Inferring slab thickness, tilt and view count for X-ray laminography of an interposer

A laminography scan of a flat silicon interposer needs enough views to separate its layers along the normal. This page infers the slab thickness t and the beam-to-axis angle α from projection data, then finds the number of views N for a target half-period d = 500 nm. All readings are made for the exercise and rounded as data are. The interposer is a model system.

1. Geometry and conventions

The rotation axis is the slab normal, taken as z. We work in the frame of the specimen, so the beam turns. At azimuth φ its direction is

b = (sin α cos φ, sin α sin φ, cos α), with 0 < α < π/2.

The N views are spaced equally over a full turn, with step Δ = 2π/N. The premises are:

• The beam is parallel, and each view gives straight line integrals of the attenuation coefficient.
• Each view covers the full lateral extent of the slab.
• The detector resolves the wave vectors used below.

Wave vectors are angular: a period P has q = 2π/P. A half-period d means a period 2d, so the largest lateral wave number is π/d. The Fourier transform has the kernel exp(−iq·r).

2. What one view measures

By the Fourier slice theorem, a view along b gives the transform of the object on the plane q·b = 0. Let the lateral part of q have length q and azimuth ψ. Then

q sin α cos(φ − ψ) + q_z cos α = 0,

which gives

q_z = −q tan α cos(φ − ψ).   (1)

Each view therefore supplies one normal wave number q_z for each lateral wave vector. Turning the specimen moves that sample along q_z.

3. The angular sampling law

An object confined to a length t along z has the Nyquist interval 2π/t in q_z. Our sampling criterion is that no gap between neighbouring samples within the band reached by (1) exceeds this interval.

Two successive views differ in q_z by at most

q tan α · 2 sin(Δ/2) < q tan α · Δ.

The largest lateral wave number, π/d, gives the largest bound. The criterion is met if

(π/d) tan α · (2π/N) ≤ 2π/t,

that is, if

N ≥ π (t/d) tan α.   (2)

A full turn visits each q_z inside the band twice, so we must ask whether the second visit fills the gaps. For even N there is a lateral direction where it does not:

• If N/2 is odd, choose ψ along the azimuth of a view. Views at ψ ± jΔ then give equal q_z.
• If N/2 is even, choose ψ midway between two views. Views at ψ ± (j + ½)Δ then give equal q_z.

In both cases two neighbouring views lie symmetrically about φ − ψ = π/2, and their gap is the full q tan α · 2 sin(Δ/2). For even N the criterion over all lateral directions is therefore sin(π/N) ≤ d/(t tan α). Law (2) follows from it when the sine is replaced by its argument.

The slab's width does not enter (2). A slab of width W needs W/d detector pixels across that width at pitch d, while its view count is set by t, d and α.

4. The readings

Two identical thin gratings of half-period g = 2000 nm lie on the two faces of the slab, with parallel lines. They are the only structures that contribute at their lateral wave vector, q = π/g. We follow this Fourier component from view to view and record where its intensity peaks.

The angle θ is measured from the azimuth at which the beam's lateral direction is perpendicular to the grating wave vector: φ = ψ + π/2 + θ. Successive maxima carry the order m.

m = −3: θ = −13.2°
m = −2: θ = −8.4°
m = −1: θ = −3.9°
m = 0: θ = 0.8°
m = 1: θ = 5.3°
m = 2: θ = 10.1°
m = 3: θ = 14.6°

Each angle has a standard uncertainty u(θ) = 0.1°.

The second measurement uses one small mark on each face. We average the detector coordinate v of each mark over the full turn, where v runs along (−cos α cos φ, −cos α sin φ, sin α). The two averages differ by

B = 35.3 µm, with u(B) = 0.2 µm.

Lengths on the detector are already scaled to the specimen. All errors are taken as independent.

5. First inference: the product t tan α

Put one grating at z = 0 and the other at z = t, with an unknown lateral shift between them. The shift adds a constant phase χ. The transform at the grating wave vector is proportional to

1 + exp[−i(q_z t + χ)].

With θ as defined, (1) becomes q_z = q tan α sin θ. The intensity is proportional to

4 cos²[(q t tan α sin θ + χ)/2].

Its maxima obey q t tan α sin θ + χ = 2πm. Inserting q = π/g and writing A = t tan α gives

sin θ_m = (2g/A) (m − χ/2π).   (3)

A plot of sin θ_m against m is a straight line of slope p = 2g/A. The unknown shift changes the intercept and leaves the slope alone. So does relabelling all orders by the same integer.

The orders are symmetric about zero, so the unweighted least-squares slope is

p = Σ m sin θ_m / Σ m², with Σ m² = 28.

The readings give p = 0.08016, and hence

A = 2g/p = 49.90 µm.

As a check on the line, the root of the summed squared residuals divided by 5 (seven readings less two fitted constants) is 0.00147 in sin θ. This is below u(θ) = 0.00175 rad, so the scatter gives no sign of a larger reading error.

The seven measured values of sin θ_m are compared with the least-squares line of slope p = 0.08016, whose intercept is the mean of the measured values. The points follow the line closely over all the recorded orders, as (3) requires.

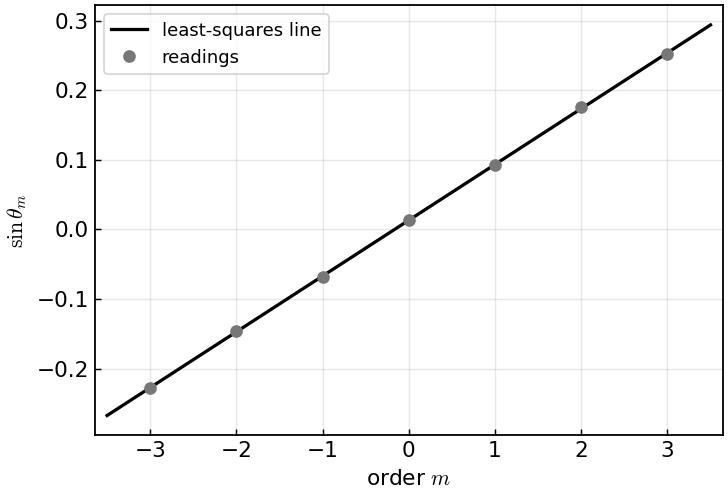

6. Second inference: tilt and thickness separately

A mark at (x, y, z) has the detector coordinate

v = z sin α − cos α (x cos φ + y sin φ).

The second term averages to zero over equal steps of a full turn. The lateral positions of the marks drop out, leaving

B = t sin α.   (4)

Dividing (4) by A = t tan α gives cos α = B/A. Squaring and subtracting the reciprocals gives

1/B² − 1/A² = (1 − cos² α)/(t² sin² α) = 1/t².   (5)

The inferred parameters are

α = 45.0°,
t = 49.9 µm.

7. How the reading errors carry through

We use first-order propagation. A small error δθ_m changes sin θ_m by cos θ_m δθ_m, so

u(p) = u(θ) √(Σ m² cos² θ_m) / Σ m².

Because A is inversely proportional to p, their relative uncertainties are equal:

u(A)/A = u(p)/p = 0.40 %.

The mark separation has u(B)/B = 0.57 %.

Differentiating cos α = B/A gives

δα = cot α (δA/A − δB/B).   (6)

Differentiating (5) and inserting A and B gives

δt/t = (1/sin² α) δB/B − cot² α δA/A.   (7)

The errors in A and B are independent, so their contributions add in squares:

u(α) = 0.40°,
u(t) = 0.60 µm.

The errors in α and t are not independent of each other. A value of B that is too large makes t too large and α too small.

8. The number of views

Law (2) needs the product t tan α, which is A itself. Using p = 2g/A,

N = πA/d = (2π/p)(g/d).   (8)

The bound is N = 313.5, with

u(N) = N u(A)/A = 1.3.

Equation (8) also has a direct reading. Near θ = 0, the intensity maxima of a grating pair with half-period d would be 2d/A apart in angle. The law asks for one view per such interval around the full turn.

The errors of t and α must not be combined as if they were independent. From N ∝ t tan α,

δN/N = δt/t + δα/(sin α cos α).

Inserting (6) and (7), the terms in δB cancel and δA/A remains with coefficient 1. Treating t and α as independent would give an uncertainty of 5.8 views instead of 1.3.

For the scan we add two standard uncertainties and round up:

N_scan = 317.

For even N, the condition with the sine retained gives the bound π/arcsin(d/A). At the inferred A it lies 0.0052 views below (8), so using (8) costs less than one view.

9. Two systematic errors

Detector scale. Suppose the scale is wrong by an assumed 1 %. This changes B by the same fraction and leaves A unchanged, because A comes from angles and the grating half-period. By (7), t changes by 2.0 %. By (8), N does not change.

Azimuth zero. Suppose the true angles are all larger than the readings by an assumed 0.5°. Repeating the slope fit with the shifted angles changes N by 0.047 views, which is less than u(N).

An error in the grating half-period g has no such protection: by (8), N changes in the same proportion as g.

10. Comparison with the values behind the data

The readings were made from t = 50 µm and α = 45°, then scattered and rounded. These values put the bound at N = 314.2. The inferred t, α and N each agree with their source values within one standard uncertainty, and N_scan satisfies the law for the source values as well.